\section*{When the phase in the composition law is a number, and when it is not}

The half-integer values of $j$ come from ray representations of the rotation group. The assumption I examine is that the phase appearing when two rotations are composed is a number, the same for every state of the system. I first mark where this enters, then replace the number by a function of position, and work out the first change for the $j=1/2$ and $j=3/2$ levels of a single $p$ electron.

\subsection*{Premises and conventions}

I use SI units and active rotations, and write $e>0$ for the elementary charge, so that the electron carries $-e$. Repeated indices are summed. For the standard result I take a continuous ray representation on a finite-dimensional space. By Bargmann's theorem the phases near the identity can then be chosen so that the operators are unitary and differentiable:
\begin{equation}
U(R_1)U(R_2)=\omega(R_1,R_2)\,U(R_1R_2),\qquad |\omega|=1,
\label{ray}
\end{equation}
with $U=1-(i/\hbar)\,\theta_kJ_k+\dots$ for a small rotation vector $\theta_k$.

\subsection*{Where the assumption enters}

I compose four small turns: by $\epsilon$ about axis $i$, by $\eta$ about axis $j$, and their inverses, in the order $R_i(\epsilon)R_j(\eta)R_i(-\epsilon)R_j(-\eta)$. To order $\epsilon\eta$ the product is a rotation with vector $\epsilon\eta\,\varepsilon_{ijk}$ along axis $k$. On the operator side the product is $1-\epsilon\eta[J_i,J_j]/\hbar^2$. Equation (\ref{ray}) allows an extra phase, which I write as $1-(i/\hbar)\epsilon\eta\,c_{ij}$. Comparison gives
\begin{equation}
[J_i,J_j]=i\hbar\left(\varepsilon_{ijk}J_k+c_{ij}\right).
\label{central}
\end{equation}
The left side is antisymmetric, so $c_{ij}$ is too. In three dimensions it has three independent components and can be written $c_{ij}=\varepsilon_{ijk}c_k$.

Now the assumption does its work. Since $\omega$ is a number, each $c_k$ commutes with every $J_i$. The shifted generators $J'_k=J_k+c_k$ have the same commutators as the old ones, and therefore
\begin{equation}
[J'_i,J'_j]=i\hbar\,\varepsilon_{ijk}J'_k .
\label{su2}
\end{equation}
If $c_k$ were an operator, the shift would bring in $[J_i,c_j]+[c_i,J_j]+[c_i,c_j]$, and (\ref{su2}) would not follow.

The rest is short. The group SU(2) is simply connected, so (\ref{su2}) integrates to a true representation of it. In an irreducible representation the eigenvalues of $J'_z$ are $m\hbar$ with $m=-j,\dots,j$, where $2j$ is a non-negative integer. The element $-1$ of SU(2) is a full turn and acts as
\begin{equation}
e^{-2\pi iJ'_z/\hbar}=(-1)^{2j}.
\label{minus}
\end{equation}

The two signs are different multiplier classes. I see this from half-turns about $x$ and $y$, which commute in SO(3). Conjugation by the half-turn $U_x$ sends $J'_y$ to $-J'_y$, so
\begin{equation}
U_xU_yU_x^{-1}=U_y^{-1}=(-1)^{2j}\,U_y .
\label{half}
\end{equation}
New phases for $U_x$ and $U_y$ cancel in this relation between the first and last members. The sign can therefore not be removed by rephasing.

The superselection rule needs one more premise: every observable $A$ is unchanged by a full turn, hence commutes with it. Between a state of integer $j$ and one of half-integer $j$ the matrix element of $A$ then equals minus itself and vanishes.

\subsection*{Dropping the assumption}

I put the electron in a uniform magnetic field $\mathbf B$ and turn it with its kinetic angular momentum in place of the canonical one. The kinetic momentum is $\mathbf p+e\mathbf A$. Under $\mathbf A\to\mathbf A+\nabla\chi$ and $\psi\to e^{-ie\chi/\hbar}\psi$ it is gauge covariant, and so is the turn it generates. In the gauge $\mathbf A=\tfrac12\mathbf B\times\mathbf r$ the generators, spin included, are
\begin{equation}
K_k=J_k+G_k,\qquad
G_k=\frac e2\left(r^2B_k-x_k\,\mathbf r\cdot\mathbf B\right),
\label{kinetic}
\end{equation}
where $\mathbf J=\mathbf r\times\mathbf p+\mathbf S$. The field is held fixed while the electron is turned.

For the commutator I write $G_k=M_{kl}B_l$ with $M_{kl}=\tfrac e2(r^2\delta_{kl}-x_kx_l)$. The components of $G$ depend on position alone and commute with each other. The tensor rule
\begin{equation}
[J_i,M_{jl}]=i\hbar\left(\varepsilon_{ijk}M_{kl}+\varepsilon_{ilk}M_{jk}\right)
\label{tensorrule}
\end{equation}
then gives, after the $\varepsilon$ symbols are contracted,
\begin{equation}
[J_i,G_j]+[G_i,J_j]=i\hbar\,\varepsilon_{ijk}\left(3G_k-M_{ll}B_k\right).
\label{contract}
\end{equation}
The trace is $M_{ll}=er^2$, and $2G_k-er^2B_k=-e\,x_k\,\mathbf r\cdot\mathbf B$. The result is
\begin{equation}
[K_i,K_j]=i\hbar\,\varepsilon_{ijk}\left(K_k+D_k\right),\qquad
D_k=-e\,x_k\,(\mathbf r\cdot\mathbf B).
\label{defect}
\end{equation}

This has the form of (\ref{central}), with the number $c_k$ replaced by the operator $D_k$. Its geometric meaning comes from the four small turns. They carry the point $\mathbf r$ around a small parallelogram with vector area
\begin{equation}
(\epsilon\,\mathbf e_i\times\mathbf r)\times(\eta\,\mathbf e_j\times\mathbf r)
=\epsilon\eta\,\mathbf r\,\left[\mathbf r\cdot(\mathbf e_i\times\mathbf e_j)\right].
\label{area}
\end{equation}
The flux through it is $\epsilon\eta\,(\mathbf r\cdot\mathbf B)\,\mathbf r\cdot(\mathbf e_i\times\mathbf e_j)$. Multiplied by $e/\hbar$, this is the size of the extra phase in (\ref{defect}). The composition law thus has a phase that depends on where the electron is.

The canonical $J_k=K_k-G_k$ still obey the su(2) algebra, so the classification by $(-1)^{2j}$ stands for them. Returning from $K_k$ to $J_k$ takes the subtraction of an operator. My question is how much of that operator a number can replace inside one level.

\subsection*{Projection on the two levels}

My system is a model metal atom in a magnetron sputtering plasma, with one $3p$ electron outside an inert closed-shell core. The nucleus is fixed at the origin and its spin is left out. The core potential is central, and I assume that the levels $j=1/2$ and $j=3/2$ share one radial function. Let $P$ project on one of these levels, and let $\langle r^2\rangle$ be the radial mean.

Since $J_k$ commutes with $P$, the terms of first order in $B$ in (\ref{defect}) can be projected directly. The commutator of the projected $G_i$ and $G_j$ is of second order. To first order, then, the projected generators obey (\ref{defect}) with $D_k$ replaced by $PD_kP$.

By the Wigner--Eckart theorem,
\begin{equation}
P\,x_kx_l\,P=\langle r^2\rangle\left(\tfrac13\delta_{kl}+\kappa_j\,T_{kl}\right)P,
\label{we}
\end{equation}
\begin{equation}
T_{kl}=\frac{J_kJ_l+J_lJ_k}{2\hbar^2}-\frac{j(j+1)}{3}\,\delta_{kl}.
\label{tkl}
\end{equation}
For $j=1/2$ the product rule of the Pauli matrices gives $T_{kl}=0$. For $j=3/2$ I fix $\kappa_j$ from the state $m=3/2$, whose orbital part is $l=1$, $m_l=1$. There $\langle\cos^2\vartheta\rangle=1/5$ and $T_{zz}=9/4-5/4=1$, so $\kappa_{3/2}=1/5-1/3=-2/15$.

\textbf{The level $j=1/2$.} The projected defect is the number $-e\langle r^2\rangle B_k/3$. The projected generator is $J_k+e\langle r^2\rangle B_k/3$. The constant shift of the standard argument therefore works, and it returns $J_k$.

\textbf{The level $j=3/2$.} I apply the same shift, $K'_k=PK_kP-e\langle r^2\rangle B_k/3$ on the level, and find
\begin{equation}
K'_k=J_k+\frac{e\langle r^2\rangle}{15}\,T_{kl}B_l ,
\label{kprime}
\end{equation}
\begin{equation}
[K'_i,K'_j]=i\hbar\,\varepsilon_{ijk}\left(K'_k+\frac{2e\langle r^2\rangle}{15}\,T_{kl}B_l\right)+O(B^2).
\label{remainder}
\end{equation}
The last term is the first correction. With $\mathbf B$ along $z$, its component $k=z$ is proportional to $T_{zz}=m^2-5/4$, which equals $+1$ for $m=\pm3/2$ and $-1$ for $m=\pm1/2$. A number has one eigenvalue, so no constant shift removes this term.

The two levels thus respond differently. A quadrupole tensor has no matrix elements within $j=1/2$, and there the defect looks central. Within $j=3/2$ it survives.

I also have to check that the field does not spoil the projection by mixing levels. I take the Zeeman energy to be small against the spacing of the levels. The dressed level is then reached by $W=1+X$, where $X$ is anti-Hermitian, of first order in $B$, and connects $P$ to its complement. The projected generator becomes
\begin{equation}
P\,W^\dagger K_kW\,P=P\left(J_k+G_k+[J_k,X]\right)P+O(B^2).
\label{dressed}
\end{equation}
As $J_k$ is diagonal in the levels and $X$ is off-diagonal, $P[J_k,X]P=0$. The correction in (\ref{remainder}) is unchanged at first order.

\subsection*{What happens to the full turn}

The sign in (\ref{minus}) belongs to a full turn, so I follow the correction there. Let $\mathbf n$ be the axis of the turn and $\alpha$ the angle between $\mathbf n$ and $\mathbf B$. I define
\begin{equation}
\beta=\frac{eB\langle r^2\rangle}{\hbar},\qquad
\delta=\frac{2\pi}{15}\,\beta .
\label{delta}
\end{equation}
First-order expansion of the exponential of $K'_n=J_n+(e\langle r^2\rangle/15)\,n_kT_{kl}B_l$ gives
\begin{equation}
e^{-2\pi iK'_n/\hbar}=-\left[1-\frac{ie\langle r^2\rangle}{15\hbar}\int_0^{2\pi}\!d\theta\;
e^{i\theta J_n/\hbar}\,n_kT_{kl}B_l\,e^{-i\theta J_n/\hbar}\right]+O(B^2).
\label{dyson}
\end{equation}
The part of $\mathbf B$ across the axis multiplies components of $T$ that change $m_n$, the quantum number along $\mathbf n$, by $\pm1$. They acquire factors $e^{\pm i\theta}$ and integrate to zero. The part along the axis commutes with $J_n$ and gives
\begin{equation}
e^{-2\pi iK'_n/\hbar}=-\left[1-i\,\delta\cos\alpha\;T_{nn}\right]+O(B^2).
\label{turn}
\end{equation}
For $j=3/2$ the states with $m_n=\pm3/2$ acquire the phase $-\delta\cos\alpha$ beside the sign, and those with $m_n=\pm1/2$ acquire $+\delta\cos\alpha$. For $j=1/2$ the bracket is 1.

This changes more than a phase convention. In a superposition of $m_n=3/2$ and $m_n=1/2$ the two parts acquire a relative phase $2\delta\cos\alpha$, so the full turn no longer returns the ray to itself. The premise behind (\ref{ray}), that the group acting on rays is SO(3), has failed at first order in $B$ for every axis not perpendicular to the field.

An independent route checks the coefficient for $\mathbf n$ along $\mathbf B$. With $\rho$ the distance from the axis, the orbital generator is $-i\hbar\,\partial_\varphi+eB\rho^2/2$. A full turn multiplies the wave function by $e^{-i\pi eB\rho^2/\hbar}$, which is the flux phase of the circle of radius $\rho$, and the spin supplies the factor $-1$. To first order the phase within a level is $-\pi\beta\langle\sin^2\vartheta\rangle$. For $l=1$ the mean of $\sin^2\vartheta$ is $2/5$ at $m_l=0$ and $4/5$ at $m_l=\pm1$. The Clebsch--Gordan weights then give $2/3$ for $j=1/2$, $4/5$ for $j=3/2$, $|m|=3/2$, and $8/15$ for $j=3/2$, $|m|=1/2$. The constant shift removes the common part $2/3$. What remains is $-\pi\beta(4/5-2/3)=-\delta$ and $-\pi\beta(8/15-2/3)=+\delta$, in agreement with (\ref{turn}).

The same operator also connects the two levels. For $m=1/2$ the element of $\sin^2\vartheta$ between them has the magnitude
\begin{equation}
\sqrt{\tfrac23}\,\sqrt{\tfrac13}\,\left|\tfrac25-\tfrac45\right|=\frac{2\sqrt2}{15}.
\label{cross}
\end{equation}
One turn about the field therefore transfers an amplitude $\sqrt2\,\delta$ to the other level. This is a transfer within the half-integer class.

\subsection*{Size in the model atom}

The field at the atom is given as 0.05 T. For the $3p$ electron I assume a root-mean-square radius $\langle r^2\rangle^{1/2}$ of 0.3 nm. The numbers below are those of this model.

The ratio $\beta$ is 6.84 parts per million. The coefficient $2\beta/15$, which measures the irremovable term in (\ref{remainder}) in units of $\hbar$, is 0.912 parts per million. For a full turn about the field the phases beside the factor $-1$ are, in microradians:

\begin{center}
\begin{tabular}{llll}
level & $|m|$ & before the shift & after the shift \\
\hline
$j=1/2$ & $1/2$ & −14.3 & 0 \\
$j=3/2$ & $3/2$ & −17.2 & −2.86 \\
$j=3/2$ & $1/2$ & −11.5 & 2.86
\end{tabular}
\end{center}

The relative phase inside $j=3/2$ is $2\delta$, or 5.73 microradians per turn. The amplitude passed to the other level at $|m|=1/2$ is 4.05 parts per million. With the axis tilted by 60 degrees from the field, $\delta\cos\alpha$ is 1.43 microradians. At a right angle the first-order phase vanishes.

The two phases of $j=3/2$ mirror each other, meet at zero where the axis is perpendicular to the field, and change sign beyond it, while the phase of $j=1/2$ stays at zero. I plot the first-order phases of a full turn after the constant shift against the angle $\alpha$, with the field held at 0.05 T and the root-mean-square radius at 0.3 nm.

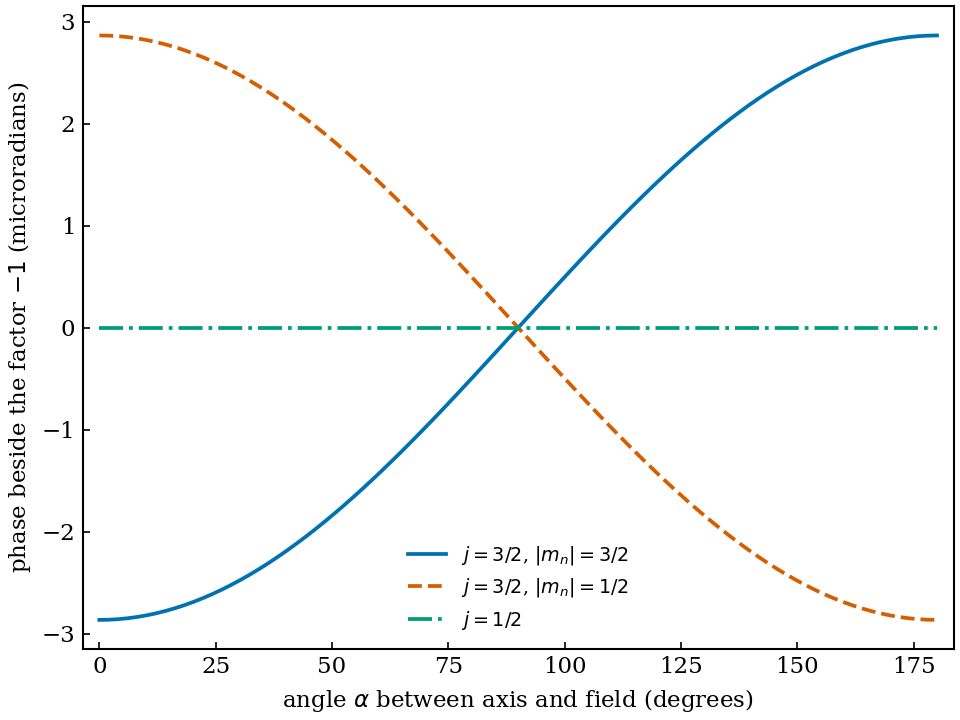

The assumed radius enters squared. Doubling it at the same field raises $\delta$ to 11.5 microradians.

\subsection*{What remains of the two classes}

The correction does not connect integer with half-integer $j$. For $N$ electrons the canonical full turn is $(-1)^N$, because each orbital part contributes $+1$ and each spin contributes $-1$. The sum of the one-electron $K_k$ conserves $N$ and commutes with this sign. If the observables commute with it as well, the superselection rule holds as before.

I can now place the assumption precisely. A number in the composition law can be absorbed in the generators, and this leaves the sign $(-1)^{2j}$ as the one trace of the phase. A position-dependent phase can be absorbed to the extent that its projection on a level is a number. For the kinetic turns treated here, $j=1/2$ meets this condition, while $j=3/2$ keeps the quadrupole term of (\ref{remainder}) and the phases $\mp\delta\cos\alpha$ of its full turn.